Switchable polarisation of a wurtzite nitride from its internal parameter

Conventions. The hexagonal cell has lattice parameters a and c and holds two metal and two nitrogen atoms. The z axis lies along c and points from a metal atom to the nitrogen atom bonded to it along c. The length of this axial bond is u c, where u is the internal parameter and u < 1/2. The elementary charge e is positive, and Born charges are pure numbers in units of e.

Premises. During reversal a and c are fixed, all nitrogen atoms move together along z relative to the metal atoms, and the crystal stays insulating. The variable s describes the path: it starts at u, passes 1/2 and ends at 1 − u. In an alloy each metal site is occupied at random with the same probabilities, and polarisation and Born charges are averages over these occupations.

PROBLEM 1. The path and its midpoint

In fractional coordinates the metal atoms sit at (1/3, 2/3, 0) and (2/3, 1/3, 1/2), and the nitrogen atoms at (1/3, 2/3, s) and (2/3, 1/3, s + 1/2). Describe the structure at s = 1/2. Find how far each nitrogen atom moves between s = u and s = 1/2, and find the cell volume.

Solution. At s = 1/2 the first nitrogen atom has height c/2, the height of the second metal atom. The second nitrogen atom has height c, which is equivalent to height 0, the height of the first metal atom. Every plane then contains metal and nitrogen in equal numbers. This is the layered hexagonal structure.

Each nitrogen atom rises from u c to c/2, or from (u + 1/2)c to c. Both distances are

  d = (1/2 − u) c.

The two in-plane lattice vectors have length a and enclose 120°, so the cell area is A = a² sin 120° = (√3/2) a². The volume is

  V = A c = (√3/2) a² c.

PROBLEM 2. Why the layered structure is the zero of the switchable part

Show that the states s = u and s = 1 − u have opposite polarisations when polarisation is counted from the layered structure.

Solution. Reflect the crystal in the metal plane z = 0. Metal heights 0 and c/2 become 0 and −c/2, which are equivalent to the original heights. A nitrogen height s c becomes −s c, equivalent to (1 − s)c. In the same way (s + 1/2)c becomes a height equivalent to (1 − s + 1/2)c. The in-plane coordinates are unchanged. The reflection therefore turns the structure s into the structure 1 − s, and random metal occupation is unaffected by it.

The reflection also reverses the z component of polarisation. Bulk polarisation is defined up to whole multiples of e/A, so symmetry gives

  P(1 − s) = −P(s) + K,

where K is a multiple of e/A. Along a continuous insulating path K cannot jump, so it is constant. Setting s = 1/2 gives K = 2P(1/2), and hence

  P(1 − s) − P(1/2) = −[P(s) − P(1/2)].

Define the remanent polarisation as Pr = P(u) − P(1/2), at zero macroscopic field. The reversed state has −Pr on the same scale. The constant P(1/2) cancels from the difference between the two states.

PROBLEM 3. From Born charge to remanent polarisation

Let −Z(s) be the mean axial Born charge of a nitrogen atom at position s on the path. Derive Pr.

Solution. The axial Born charge, multiplied by e, is the cell volume times the change of Pz per unit axial displacement of the atom, at zero macroscopic field. Raising s by ds lifts both nitrogen atoms of the cell by c ds. Thus

  dP/ds = −2 e Z(s) c / V = −4 e Z(s) / (√3 a²).

The length c has cancelled: it multiplies both the displacement and the volume. Integration from 1/2 to u gives

  Pr = [4e/(√3 a²)] ∫ Z(s) ds, with s from u to 1/2.

Define the path average

  Z̄ = [1/(1/2 − u)] ∫ Z(s) ds, with the same limits.

The integral equals Z̄ (1/2 − u), so

  Pr = 2 e Z̄ (1 − 2u) / (√3 a²).

For u < 1/2 and Z̄ > 0, Pr is positive: it points along z, from the metal atom to its axial nitrogen neighbour.

PROBLEM 4. The path-averaged charge of an alloy

In ScₓAl₁₋ₓN, express Z(s) through the mean axial charges of the two metals. Then find Z̄ for a model in which Z(s) is a constant plus a term quadratic in s − 1/2. Its value is Zw at the wurtzite end s = u and Zh at the layered midpoint.

Solution. Moving all atoms of a neutral crystal by the same distance leaves its polarisation unchanged at zero field. The Born charges therefore add up to zero. There is one nitrogen atom per metal atom, so the mean nitrogen charge is minus the mean metal charge:

  Z(s) = x Z_Sc(s) + (1 − x) Z_Al(s).

Problem 2 showed that P(s) − P(1/2) is odd about s = 1/2. Its derivative is even, so Z(s) has no term linear in s − 1/2, and the model respects this symmetry. With t = (1/2 − s)/(1/2 − u), which runs from 1 at the wurtzite end to 0 at the midpoint,

  Z = Zh + (Zw − Zh) t².

The average of t² over 0 ≤ t ≤ 1 is 1/3. Hence

  Z̄ = (2 Zh + Zw)/3.

In this model the layered midpoint has twice the weight of the wurtzite end.

PROBLEM 5. The charge that the circuit delivers

A uniform film with its z axis normal to the surface lies between two metal electrodes. Its polarisation is reversed from +Pr to −Pr by a voltage pulse. The electrodes are at equal potential before and after the pulse, the film field is zero in both states, and no charge leaks through the film. Fixed interface charge does not change. Find the charge per area delivered to the top electrode.

Solution. The displacement field vanishes inside the top electrode and equals ε0 E + P in the film. Gauss's law at the interface gives, for changes between the two states,

  Δσ = −(ε0 ΔE + ΔP).

Here ΔE = 0 and ΔP = −Pr − Pr = −2Pr. Therefore

  Δσ = 2 Pr = 4 e Z̄ (1 − 2u) / (√3 a²).

The switched charge per area is twice the remanent polarisation, because the path runs from one wurtzite state to the layered structure and on to the other wurtzite state.

PROBLEM 6. Sensitivity to the internal parameter

The end point u shifts by δu while a and the function Z(s) stay the same. Find the change of Pr to first order.

Solution. In the integral of Problem 3, u is the lower limit. Differentiating with respect to it gives minus the integrand at that limit:

  δPr = −[4e/(√3 a²)] Zw δu.

Division by Pr yields

  δPr/Pr = −2 (Zw/Z̄) δu / (1 − 2u).

The total polarisation contains the path average Z̄, but its response to a small shift of the end point contains the local charge Zw. Holding Z̄ constant during the differentiation would lose the factor Zw/Z̄.

PROBLEM 7. Application to Sc0.2Al0.8N

A square capacitor with side 5 µm contains a film of this alloy with its z axis normal to the electrodes. A pulse reverses the whole film under the conditions of Problem 5, and the interval between the two zero-voltage states is 100 ns. Find Pr, the switched charge per area, the total charge and the mean current. Then find the effect of a shift δu = 0.001.

The structural parameters are assumed: a = 3.2 Å and u = 0.385. The axial metal charges are assumed too:

  Al: 2.6 at the wurtzite end, 2.9 at the layered midpoint
  Sc: 3.0 at the wurtzite end, 3.6 at the layered midpoint

The results are those of this model alloy.

Solution.

Step 1: mix the charges. With x = 0.2, Problem 4 gives

  Zw = x Z_Sc + (1 − x) Z_Al = 2.68 at the wurtzite end,
  Zh = 3.04 at the layered midpoint.

Step 2: average over the path.

  Z̄ = (2 Zh + Zw)/3 = 2.92

Step 3: find the geometric factors.

  1 − 2u = 0.230
  A = (√3/2) a² = 0.0887 nm²

Step 4: calculate the remanent polarisation. Since 2/(√3 a²) = 1/A,

  Pr = e Z̄ (1 − 2u)/A = 1.21 C/m².

Using the wurtzite-end charge Zw in place of Z̄ would give 1.11 C/m². This is too low for the model, because its charge rises towards the layered midpoint.

The path variable s runs from 0.385 to 0.615 in the plot of P(s) − P(1/2), with x = 0.2, a = 3.2 Å and the assumed axial charges held fixed. The model curve falls from Pr through zero at the layered structure to −Pr. The line for a constant charge Zw meets it only at the midpoint and is smaller in magnitude everywhere else.

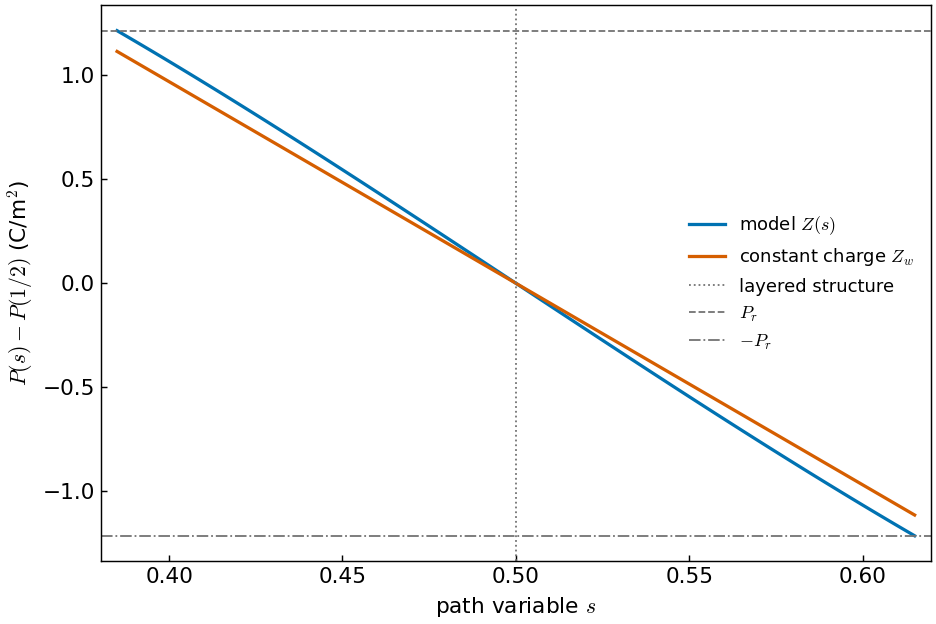

Step 5: calculate the switched charge. Per area it is

  2 Pr = 2.43 C/m².

Multiplication by the capacitor area gives

  Q = 2 Pr L² = 60.7 pC,

where L is the side length. The mean current is this charge divided by the interval:

  I = Q/(100 ns) = 0.607 mA.

Step 6: apply the shift of u. Problem 6 gives

  δPr = −[4e/(√3 a²)] Zw δu = −0.00968 C/m².

This is a relative change of −0.798 %. A larger u brings the wurtzite state closer to the layered structure, so less charge is switched. The switched charge per area changes by 2 δPr = −0.0194 C/m².

For the model alloy the result is thus Pr = 1.21 C/m², and reversal through the layered hexagonal structure delivers 2.43 C/m² to the electrode.